Pass voltage that balances pass disturb and program disturb in a NAND string

The target is the pass voltage at which two unwanted threshold shifts in a NAND string are equal. At each line marked PREDICT, cover what follows, write down your answer, and then read on.

1. Premises and conventions

A string holds N single-level cells in series, with N > 2. Each cell sits on its own word line, and many strings share these word lines. Voltages are measured from the grounded well. The symbol log10 is the logarithm to base 10, and ln is the natural logarithm.

P1. The block starts erased. Each word line is then selected once. One program pulse of height Vpgm and duration τ is counted per selection, namely the final one. Earlier pulses and the voltage ramps are left out of the model.

P2. During that pulse the other N − 1 word lines carry the pass voltage Vpass for the same time τ. Every cell conducts at Vpass, which requires Vpass ≥ Von.

P3. If the selected cell of a string is to be programmed, the channel of that string is held at 0 V. If the selected cell is to stay erased, the string is inhibited: its channel floats and is boosted to

Vch = V0 + r Vpass, with V0 ≥ 0 and 0 < r < 1.

V0 and r are the same for every pulse and do not depend on Vpass.

P4. Let u be the gate voltage minus the channel voltage, and let Δ be the threshold shift an erased cell has gathered so far. The shift grows as

dΔ/dt = A · 10^((u − Δ)/S).

A and S are positive and common to all erased cells. At fixed Δ the rate grows tenfold when u rises by S. The gathered charge opposes further injection, and −Δ in the exponent expresses this.

The quantity of interest is the shift of a cell that should stay erased, after the whole block has been written.

2. Which stresses does an erased cell meet?

PREDICT: An erased cell lives through N pulses, one for each word line. How many different values of u can it meet?

There are three.

(a) Its own word line is selected. The cell must stay erased, so its string is inhibited. The gate is at Vpgm and the channel at Vch:

u = Vpgm − V0 − r Vpass.

This is the program-disturb stress. It occurs once.

(b) Another word line is selected, and the cell of the same string on that line is being programmed. The gate is at Vpass and the channel at 0 V:

u = Vpass.

This is the pass-disturb stress.

(c) Another word line is selected, and the string is inhibited. The gate is at Vpass and the channel at Vch:

u = Vpass − Vch.

Cases (b) and (c) together occur N − 1 times. The data stored in the string decide how they are divided.

3. From the rate law to a sum over pulses

The rate depends on the shift already gathered, so it must first be shown how successive pulses combine.

PREDICT: Which change of variable removes Δ from the right-hand side of P4?

Take y = 10^(Δ/S). By the chain rule,

dy/dt = (ln 10/S) · y · dΔ/dt.

Insert P4 and use 10^(−Δ/S) = 1/y:

dy/dt = (ln 10/S) · y · A · 10^(u/S) · (1/y) = (ln 10/S) · A · 10^(u/S).

The right-hand side no longer contains y. During a pulse with constant u, y therefore rises by (ln 10/S) · Aτ · 10^(u/S), whatever happened before. These increments add in any order. Starting from Δ = 0, where y = 1, the shift after all pulses is

Δ = S log10(1 + (ln 10/S) · D),   (1)

where D = sum over pulses of Aτ · 10^(u/S).   (2)

D has the unit of a voltage. Since ln(1 + x)/x tends to 1 as x tends to 0, equation (1) gives Δ/D → 1 as D → 0. So D is the threshold shift in the limit of small disturb, and it is called the disturb from here on.

Equation (1) also shows that Δ rises whenever D rises. A pass voltage that minimises D therefore minimises Δ as well. Under P4 the search can be carried out on the simple sum D.

4. The worst data pattern

Let m of the other N − 1 cells in the string be programmed. Case (b) then occurs m times and case (c) occurs N − 1 − m times.

PREDICT: Which m gives the erased cell its largest disturb?

Raising m by one replaces a pulse of type (c) by one of type (b). The disturb changes by

Aτ · 10^(Vpass/S) − Aτ · 10^((Vpass − Vch)/S) = Aτ · 10^(Vpass/S) · [1 − 10^(−Vch/S)].

Because Vch > 0 for positive Vpass, the bracket is positive. The largest disturb belongs to m = N − 1: one erased cell in a string whose other cells are all programmed. For that cell

D = P + G,   (3)

with the pass part

P = (N − 1) · Aτ · 10^(Vpass/S)   (4)

and the program part

G = Aτ · 10^((Vpgm − V0 − r Vpass)/S).   (5)

The factor N − 1 in P is the ratio of the stress times: pass stress lasts (N − 1)τ, program stress lasts τ.

5. Two parts with opposite slopes

PREDICT: When Vpass rises, which part grows, and which of the two responds more strongly?

Take the logarithms of (4) and (5):

log10(P/Aτ) = Vpass/S + log10(N − 1),
log10(G/Aτ) = (Vpgm − V0)/S − r Vpass/S.

Against Vpass these are two straight lines. The first rises with slope 1/S. The second falls with slope −r/S, because a higher pass voltage lifts the boosted channel and relieves the inhibited cell. Since r < 1, the pass part responds more strongly. Two straight lines with different slopes cross at one point.

6. The balance voltage

At the crossing P = G. Set the two logarithms equal and multiply by S:

Vpass + S log10(N − 1) = Vpgm − V0 − r Vpass.

Collect the terms in Vpass:

(1 + r) Vpass = Vpgm − V0 − S log10(N − 1).

Division by 1 + r gives the balance voltage

VB = [Vpgm − V0 − S log10(N − 1)]/(1 + r).   (6)

It is an admissible pass voltage if VB ≥ Von.

PREDICT: At balance, are the two stress voltages equal?

They are not. The line before the collection of terms says that

(program stress) − (pass stress) = S log10(N − 1).   (7)

The program stress may be higher by this amount because it acts for a time shorter by the factor N − 1.

7. What the balance minimises

Call the common value of the two parts at balance D*, so P(VB) = G(VB) = D*. Consider the larger of the two parts, max(P, G).

If Vpass > VB, then max(P, G) ≥ P(Vpass) > P(VB) = D*, since P rises.
If Vpass < VB, then max(P, G) ≥ G(Vpass) > G(VB) = D*, since G falls.

Any departure from VB thus makes the larger part exceed D*. The balance voltage minimises the larger of the two disturb parts. The argument used the opposite slopes of P and G, and no derivative at the crossing, where max(P, G) has a kink.

The value D* follows by putting (6) into (4):

D* = (N − 1) · Aτ · 10^((Vpgm − V0)/((1 + r)S)) · (N − 1)^(−1/(1 + r)).

The exponents of N − 1 add up to 1 − 1/(1 + r) = r/(1 + r), so

D* = Aτ · (N − 1)^(r/(1 + r)) · 10^((Vpgm − V0)/((1 + r)S)).   (8)

8. The total in the worst cell

The worst cell of section 4 receives P and G together.

PREDICT: Does the pass voltage that minimises the larger part also minimise the sum P + G?

Differentiate (4) and (5) with respect to Vpass:

dP/dVpass = (ln 10/S) · P,
dG/dVpass = −r (ln 10/S) · G.

The sum is stationary where

P = r G.   (9)

Its second derivative, (ln 10/S)² · (P + r² G), is positive, so the stationary point is the minimum. Condition (9) differs from P = G because r < 1. Take its logarithm and multiply by S:

Vpass + S log10(N − 1) = S log10 r + Vpgm − V0 − r Vpass.

Solve for Vpass:

VΣ = [Vpgm − V0 − S log10((N − 1)/r)]/(1 + r) = VB + S log10 r/(1 + r).   (10)

Since log10 r < 0, the minimum of the sum lies below the balance voltage.

How much does the worst cell lose if the string is run at VB instead of VΣ? Measure the pass voltage from balance, z = Vpass − VB. Equations (4) and (5) become

P = D* · 10^(z/S),
G = D* · 10^(−r z/S).

At VΣ, equation (10) gives 10^(z/S) = r^(1/(1 + r)). Hence G = D* · r^(−r/(1 + r)), and with P = r G the smallest sum is

Dmin = (1 + r) · r^(−r/(1 + r)) · D*.   (11)

At balance the sum is 2D*. The ratio is

2D*/Dmin = 2 r^(r/(1 + r))/(1 + r).   (12)

N, S, V0 and Vpgm have dropped out; the boost ratio r alone sets this penalty. Two criteria are now separate: VB equalises the parts and minimises the larger one, while VΣ minimises their sum and, by (1), the actual shift of the worst cell.

9. Reading the result

PREDICT: The string is made longer while everything else stays fixed. Does the balance voltage go up or down?

In (6), log10(N − 1) enters with a minus sign, so VB goes down. Pass stress lasts longer and must be made weaker. Doubling N − 1 lowers VB by S log10 2/(1 + r).

PREDICT: Vpgm is raised by 1 V. Must Vpass be raised by 1 V too?

By (6), VB rises by 1/(1 + r) volts, which is less than 1 V. Each volt added to Vpass reduces the gap between program stress and pass stress by 1 + r volts: one from the pass gate and r from the boosted channel.

10. Numerical illustration

Take a model string of N = 32 single-level cells with a final program pulse of Vpgm = 18 V. The remaining parameters are assumed: V0 = 1 V, r = 0.8, S = 1.2 V and Von = 6 V. To set the scale of the shift, it is also assumed that one pulse at a stress of 10 V contributes Aτ · 10^(u/S) = 1 mV. The results belong to this model.

Step 1, the time factor. With N − 1 = 31, the term S log10(N − 1) is 1.79 V.

PREDICT: Use (6) to find VB before reading the next line.

Step 2, the balance voltage.

VB = (18 − 1 − 1.79)/(1 + 0.8) = 8.45 V.

This lies above Von, so it is admissible.

Step 3, the stresses. The inhibited channel is boosted to 7.76 V. The program stress is 10.2 V and the pass stress is 8.45 V. Their difference is 1.79 V, as (7) demands.

Step 4, the cost of a wrong setting. Raising Vpass by 1 V above balance multiplies the pass part by 10^(1/1.2) = 6.81. Lowering it by the same amount multiplies the program part by 10^(0.8 × 1/1.2) = 4.64.

Step 5, the shift. Each part contributes D* = 1.58 mV, so the worst cell has D = 3.169 mV. Equation (1) turns this into a threshold shift of 3.159 mV.

Step 6, the other criterion. The sum of the parts is smallest at VΣ = 8.39 V, which is 65 mV below balance. By (12), the summed disturb at VB exceeds its minimum by 0.62 percent.

How strongly does the disturb of the worst cell depend on the choice of pass voltage? The plot shows P, G and their sum against Vpass, with N = 32, Vpgm = 18 V, V0 = 1 V, r = 0.8, S = 1.2 V and a contribution of 1 mV per pulse at a stress of 10 V held fixed. The two parts cross at VB, and the sum has its minimum close by, rising more steeply towards higher pass voltages than towards lower ones.

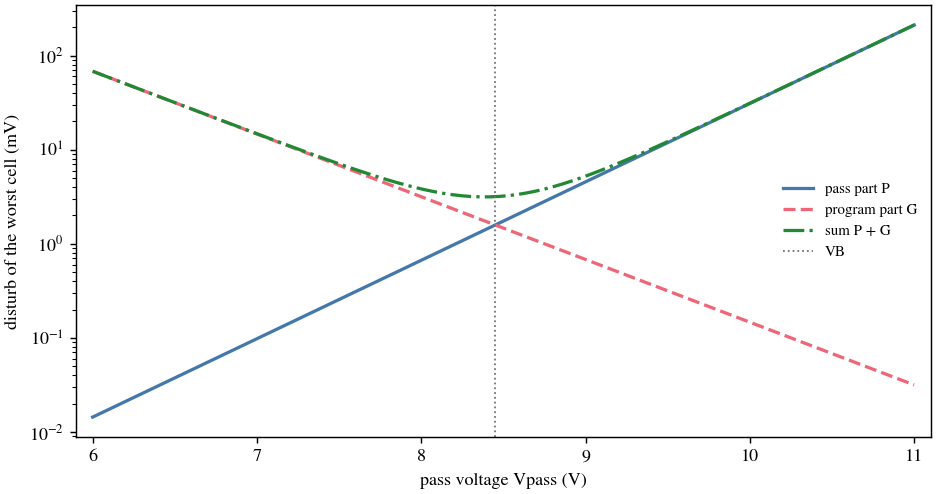

For this model string, the pass voltage that balances pass and program disturb is 8.45 V.